# Near-zero floating potential of an ion-ion afterglow

An insulating surface floats: it charges until the positive and negative currents reaching it cancel. This derivation finds its potential in a pulsed chlorine afterglow in which the electrons have vanished and the charge carriers are $\mathrm{Cl_2^+}$ and $\mathrm{Cl^-}$. The magnitude of the result is half the ion temperature in volts, multiplied by the logarithm of the mass ratio.

## 1. Geometry, conventions and premises

A flat floating wall stands at $x=d$. A parallel plane $S$ at $x=0$ marks the plasma side of the gap. The potential is $\phi(x)$, with $\phi(0)=0$, and the wall potential is $\phi_w=\phi(d)$. In this text, "relative to the plasma" means relative to $S$.

The symbol $e$ is the positive elementary charge. The temperature $T$ is in volts, so the thermal energy is $eT$. Positive and negative ions have masses $m_+$ and $m_-$ and charges $+e$ and $-e$. Fluxes count particles per area and time and are positive toward the wall.

The premises are:

1. **Supply.** At $S$, the ions of each species that move toward the wall form the forward half of a Maxwellian. Both species have the same temperature $T$ and the same density parameter $n$, which is the density of the corresponding full Maxwellian.
2. **Flight.** The state is stationary. Between $S$ and the wall there are no collisions, no magnetic field, no creation or loss of ions, and no trapped ions. Ions that return to $S$ leave the gap.
3. **Wall.** Every ion that arrives gives up its charge. The wall emits no charged particles, and no current flows through it.
4. **Profile.** The potential varies monotonically from $S$ to the wall. Section 5 derives a gap width for which this holds at the floating potential found here.

For the velocity component $v$ normal to the wall, the supplied distribution is

$$
f_\pm(v)=n\,g_\pm(v),\qquad
g_\pm(v)=\sqrt{\frac{m_\pm}{2\pi eT}}\;
\exp\!\left(-\frac{m_\pm v^2}{2eT}\right),\qquad v>0 .
$$

The function $g_\pm$ integrates to one over all $v$, and therefore to $1/2$ over $v>0$.

## 2. Flux supplied by the plasma

Ions with normal velocity between $v$ and $v+dv$ carry the flux $v f_\pm(v)\,dv$. The total flux entering the gap is

$$
\Gamma_{\pm}^{0}=n\sqrt{\frac{m_\pm}{2\pi eT}}
\int_0^\infty v\,\exp\!\left(-\frac{m_\pm v^2}{2eT}\right)dv .
$$

Substitute the normal energy $E=m_\pm v^2/2$, for which $v\,dv=dE/m_\pm$. The integral becomes

$$
\frac{1}{m_\pm}\int_0^\infty e^{-E/(eT)}\,dE=\frac{eT}{m_\pm},
$$

and hence

$$
\Gamma_{\pm}^{0}=n\sqrt{\frac{eT}{2\pi m_\pm}} .
$$

At equal density parameter and temperature, the two supplied fluxes differ through the masses:

$$
\frac{\Gamma_-^0}{\Gamma_+^0}=\sqrt{\frac{m_+}{m_-}} .
$$

The lighter species is the faster one and supplies the larger flux.

## 3. Flux that reaches the wall

Let the wall potential have magnitude $V=|\phi_w|$. One species is then retarded and the other is attracted.

**Retarded species.** Its potential energy rises monotonically from zero at $S$ to $eV$ at the wall. Since total energy is conserved, an ion reaches the wall if its normal energy at $S$ exceeds $eV$. Ions with less energy turn back. The lower limit of the energy integral therefore becomes $eV$:

$$
\int_{eV}^{\infty}e^{-E/(eT)}\,dE=eT\,e^{-V/T}.
$$

The flux at the wall is the supplied flux multiplied by $e^{-V/T}$.

**Attracted species.** Its potential energy falls monotonically. Every ion that enters the gap moves faster as it approaches the wall and arrives there. In a stationary gap without sources or losses, the flux is the same at every $x$. The flux at the wall therefore equals the supplied flux. The attraction raises the speed and lowers the density in the same proportion for each group of ions, so it does not raise the flux.

The electric current density into the wall is thus

$$
J(\phi_w)=
\begin{cases}
e\Gamma_+^0-e\Gamma_-^0\,e^{\phi_w/T}, & \phi_w\le 0,\\[4pt]
e\Gamma_+^0\,e^{-\phi_w/T}-e\Gamma_-^0, & \phi_w\ge 0 .
\end{cases}
$$

The exponent is negative or zero in both lines, as retardation requires.

## 4. The floating potential

A floating wall in a stationary state satisfies $J=0$. Take first $m_+>m_-$, which is the case for $\mathrm{Cl_2^+}$ and $\mathrm{Cl^-}$.

At $\phi_w=0$ the current is $e(\Gamma_+^0-\Gamma_-^0)$. This is negative, because the lighter negative ions supply more flux. A positive wall would reduce the positive current further and leave the negative current unchanged, so it cannot restore balance. The zero lies at $\phi_w<0$, where the negative ions are retarded:

$$
\Gamma_+^0=\Gamma_-^0\,e^{\phi_w/T}.
$$

Taking the logarithm and inserting the flux ratio gives

$$
\phi_w=T\ln\frac{\Gamma_+^0}{\Gamma_-^0}
=T\ln\sqrt{\frac{m_-}{m_+}}
=-\frac{T}{2}\ln\frac{m_+}{m_-}.
$$

If instead $m_+<m_-$, the positive ions are faster and the wall must be positive. The second line of $J$ gives $\Gamma_+^0e^{-\phi_w/T}=\Gamma_-^0$, and hence $\phi_w=T\ln(\Gamma_+^0/\Gamma_-^0)$ once more. One signed formula covers both cases, and its magnitude is

$$
\boxed{\,V=|\phi_w|=\frac{T}{2}\left|\ln\frac{m_+}{m_-}\right|\,}
$$

For equal masses the potential is zero. The density parameter $n$ cancels because it multiplies both fluxes.

**Uniqueness and stability.** Both lines of $J$ decrease strictly as $\phi_w$ rises, and they agree at $\phi_w=0$. Among monotonic profiles there is therefore one zero. If the wall potential is slightly above this zero, $J$ is negative and the wall gains negative charge. If it is slightly below, $J$ is positive and the wall gains positive charge. With the potential of $S$ and the space charge held fixed, and no field behind the wall, an added surface charge $\delta\sigma$ shifts the wall potential by $\delta\sigma\,d/\varepsilon_0$. This shift has the sign of the added charge, so each deviation drives a current that reduces it.

## 5. A gap width that guarantees a monotonic profile

Space charge bends the potential. If the bending produced a maximum or minimum inside the gap, the barrier seen by an ion could differ from the wall potential. The following argument bounds the bending without assuming a monotonic profile.

### Bound on the ion densities

Let $U(x)$ be the potential energy of one species, with $U(0)=0$. Every ion of that species entered through $S$. It can pass a point once on the way out and, if it turns back, once more on the way home.

Where $U\ge0$, the distribution function is constant along each trajectory. On the occupied velocities it equals $n\,g(v)\,e^{-U/(eT)}$. Integrating over at most all velocities gives a density no larger than $n\,e^{-U/(eT)}$, and so no larger than $n$.

Where $U<0$, consider ions that entered with velocities between $w$ and $w+dw$. Their flux on one passage is $n\,g(w)\,w\,dw$, and their local speed is

$$
v=\sqrt{w^2+\frac{2|U|}{m}}\;\ge\; w .
$$

Their density on that passage is the flux divided by the speed, $n\,g(w)(w/v)\,dw$, which is at most $n\,g(w)\,dw$. The integral over $w>0$ is at most $n/2$. Two passages give at most $n$.

Each ion density therefore lies between $0$ and $n$ at every point. The charge density $\rho$ is $e$ times their difference, so $|\rho|\le en$. Poisson's equation $\phi''=-\rho/\varepsilon_0$ then gives

$$
|\phi''|\le M,\qquad M=\frac{en}{\varepsilon_0}.
$$

### Bound on the slope

Set the wall at the negative value $\phi_w=-V$. The mean slope across the gap is $-V/d$. The difference between the local slope and this mean is

$$
\phi'(x)+\frac{V}{d}
=\frac1d\int_0^d\left[\phi'(x)-\phi'(y)\right]dy .
$$

Since $|\phi'(x)-\phi'(y)|\le M|x-y|$,

$$
\left|\phi'(x)+\frac{V}{d}\right|
\le\frac{M}{d}\int_0^d|x-y|\,dy
=\frac{M}{2d}\left[x^2+(d-x)^2\right]
\le\frac{Md}{2}.
$$

The last step holds because the bracket has its largest value, $d^2$, at the two ends of the gap. The slope is negative everywhere if $Md/2<V/d$. Inserting $M$ and the floating value of $V$ for $m_+>m_-$ gives the sufficient condition

$$
d<d_{\max},\qquad
d_{\max}=\sqrt{\frac{2\varepsilon_0V}{en}}
=\sqrt{\frac{\varepsilon_0T}{en}\ln\frac{m_+}{m_-}} .
$$

Under this condition, every stationary solution with the wall at $-V$ is monotonic. Section 3 then applies, and the current at that wall potential is zero. At this wall potential, premise 4 follows from the others. The case $m_+<m_-$ follows by exchanging the signs of charge and potential.

## 6. How few electrons count as none

Electrons have a much smaller mass, so a small remaining fraction can change the balance. Suppose a fraction $\delta$ of the negative density parameter belongs to electrons that have cooled to the same temperature $T$. The parameters are then $n$ for positive ions, $(1-\delta)n$ for negative ions and $\delta n$ for electrons of mass $m_e$.

For $m_+>m_->m_e$, both negative species are retarded by the same factor $e^{-V/T}$. Dividing the current balance by $n\sqrt{eT/(2\pi)}$ gives

$$
\frac{1}{\sqrt{m_+}}
=e^{-V/T}\left[\frac{1-\delta}{\sqrt{m_-}}+\frac{\delta}{\sqrt{m_e}}\right],
$$

and therefore

$$
V(\delta)=T\ln\!\left[(1-\delta)\sqrt{\frac{m_+}{m_-}}
+\delta\sqrt{\frac{m_+}{m_e}}\right].
$$

At $\delta=0$ this is the ion-ion result. Electrons and negative ions carry equal currents when the two terms in the bracket are equal:

$$
\frac{\delta_*}{1-\delta_*}=\sqrt{\frac{m_e}{m_-}},\qquad
\delta_*=\frac{\sqrt{m_e/m_-}}{1+\sqrt{m_e/m_-}} .
$$

The premise of vanished electrons thus means $\delta\ll\delta_*$, which is a stronger requirement than $\delta\ll1$.

The gap condition of Section 5 remains sufficient. The density bound applies to each species with its own density parameter, so the total negative density is still at most $n$. The potential $V(\delta)$ is at least $V(0)$, because replacing negative ions by lighter electrons enlarges the bracket.

## 7. Comparison with an electron sheath

For comparison, take a collisionless sheath with Maxwellian electrons of temperature $T_e$ in volts, cold positive ions and no negative ions. The ions enter at the Bohm speed $\sqrt{eT_e/m_+}$. The ion density at the sheath edge and the density parameter of the electrons are both $n_s$. The wall potential has magnitude $V_e$ relative to the sheath edge and retards the electrons. Current balance reads

$$
n_s\sqrt{\frac{eT_e}{m_+}}
=n_s\sqrt{\frac{eT_e}{2\pi m_e}}\;e^{-V_e/T_e}.
$$

Cancelling $n_s\sqrt{eT_e}$ and taking the logarithm gives

$$
V_e=\frac{T_e}{2}\ln\frac{m_+}{2\pi m_e}.
$$

Three changes separate this from the ion-ion result. The temperature in front is that of the electrons, the logarithm contains the ion-to-electron mass ratio, and the Bohm flux of the ions leaves a factor $1/(2\pi)$ in the logarithm. In the ion-ion case, both the prefactor and the logarithm are set by ions.

## 8. Energy of the arriving ions

The potential also affects how strongly the attracted ions are directed toward the wall. The supplied flux is distributed in normal energy as $e^{-E/(eT)}$, so its mean normal energy is

$$
\langle E\rangle=
\frac{\int_0^\infty E\,e^{-E/(eT)}dE}{\int_0^\infty e^{-E/(eT)}dE}=eT .
$$

Each attracted ion gains $eV$, and the mean normal energy at the wall is $e(T+V)$.

A retarded ion that arrives has lost $eV$. With $E'=E-eV$ for its remaining normal energy, the weight is

$$
e^{-E/(eT)}=e^{-V/T}\,e^{-E'/(eT)},\qquad E'>0 .
$$

The first factor is common to all arriving ions, so the mean of $E'$ is again $eT$. Retardation lowers the number of arrivals and leaves their mean normal energy unchanged.

Take the two velocity components parallel to the wall to be Maxwellian at the same $T$. Each contributes a mean energy $eT/2$, and the normal field does not change them. The ratio of mean normal to mean parallel energy at the wall is therefore $1+V/T$ for the attracted species and $1$ for the retarded species.

## 9. Numerical illustration: $\mathrm{Cl_2^+}$ and $\mathrm{Cl^-}$

The ion temperature is 0.05 V. The mass of a chlorine atom is 35.45 amu. The electron mass gained or lost on ionization is left out of the ion masses, so $m_-$ is one atomic mass, $m_+$ is two, and $m_+/m_-=2$. The model also uses an assumed density parameter $n$ of 10¹⁶ m⁻³, an assumed gap width $d$ of 5 µm and, for the comparison sheath, an assumed electron temperature of 2 V.

**Supplied fluxes.** The thermal flux is 1.04 × 10¹⁸ m⁻² s⁻¹ for $\mathrm{Cl_2^+}$ and 1.47 × 10¹⁸ m⁻² s⁻¹ for $\mathrm{Cl^-}$. The negative ions are faster, so the wall becomes negative.

**Floating potential.** The signed result is

$$
\phi_w=-\frac{T}{2}\ln2 ,
$$

which gives −17.3 mV relative to the plasma. The retardation factor is $e^{-V/T}=1/\sqrt2$, or 0.707. It reduces the $\mathrm{Cl^-}$ flux to 1.04 × 10¹⁸ m⁻² s⁻¹, equal to the $\mathrm{Cl_2^+}$ flux.

**Monotonic profile.** The sufficient width is $d_{\max}$ = 13.8 µm. The assumed gap is narrower, so the condition of Section 5 is met.

**Electron limit.** Electrons at the ion temperature carry as much current as $\mathrm{Cl^-}$ at a fraction $\delta_*$ of 0.00392. At that fraction the magnitude of the floating potential is 51.8 mV instead of 17.3 mV.

The plot below shows $V(\delta)$ for $\mathrm{Cl_2^+}$ and $\mathrm{Cl^-}$, with ions and electrons at the same temperature of 0.05 V. At the smallest fractions the curve lies close to the ion-ion result. It is already well above that value at $\delta_*$ and continues to rise as the electron fraction grows.

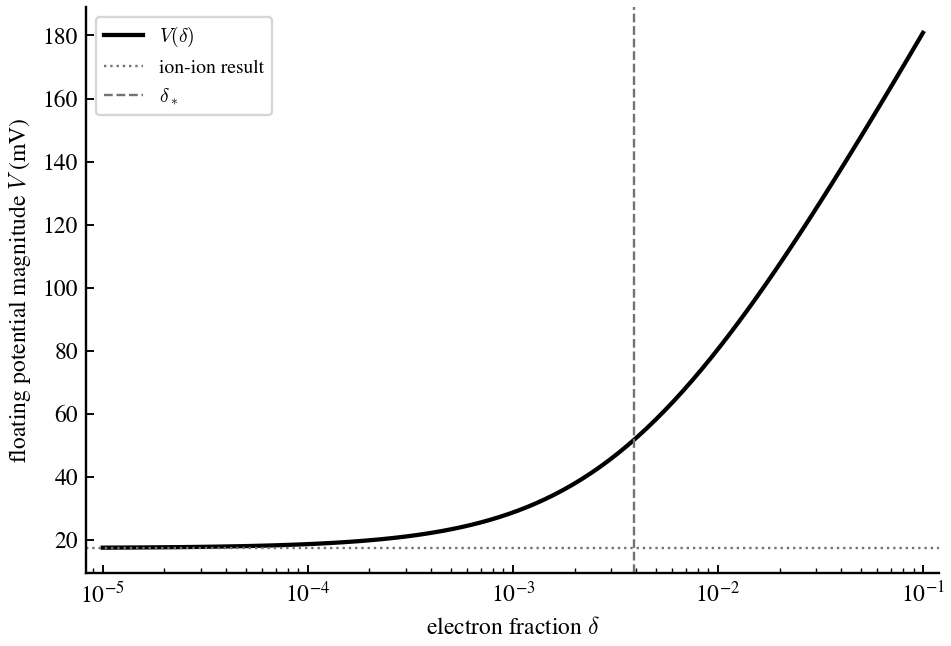

**Arrival energies.** The mean normal energy at the wall is 67.3 meV for $\mathrm{Cl_2^+}$ and 50 meV for $\mathrm{Cl^-}$.

**Electron sheath.** The comparison sheath has $V_e$ = 9.93 V, which is 4.97 times its electron temperature. The ion-ion floating potential is smaller than this by a factor of 573.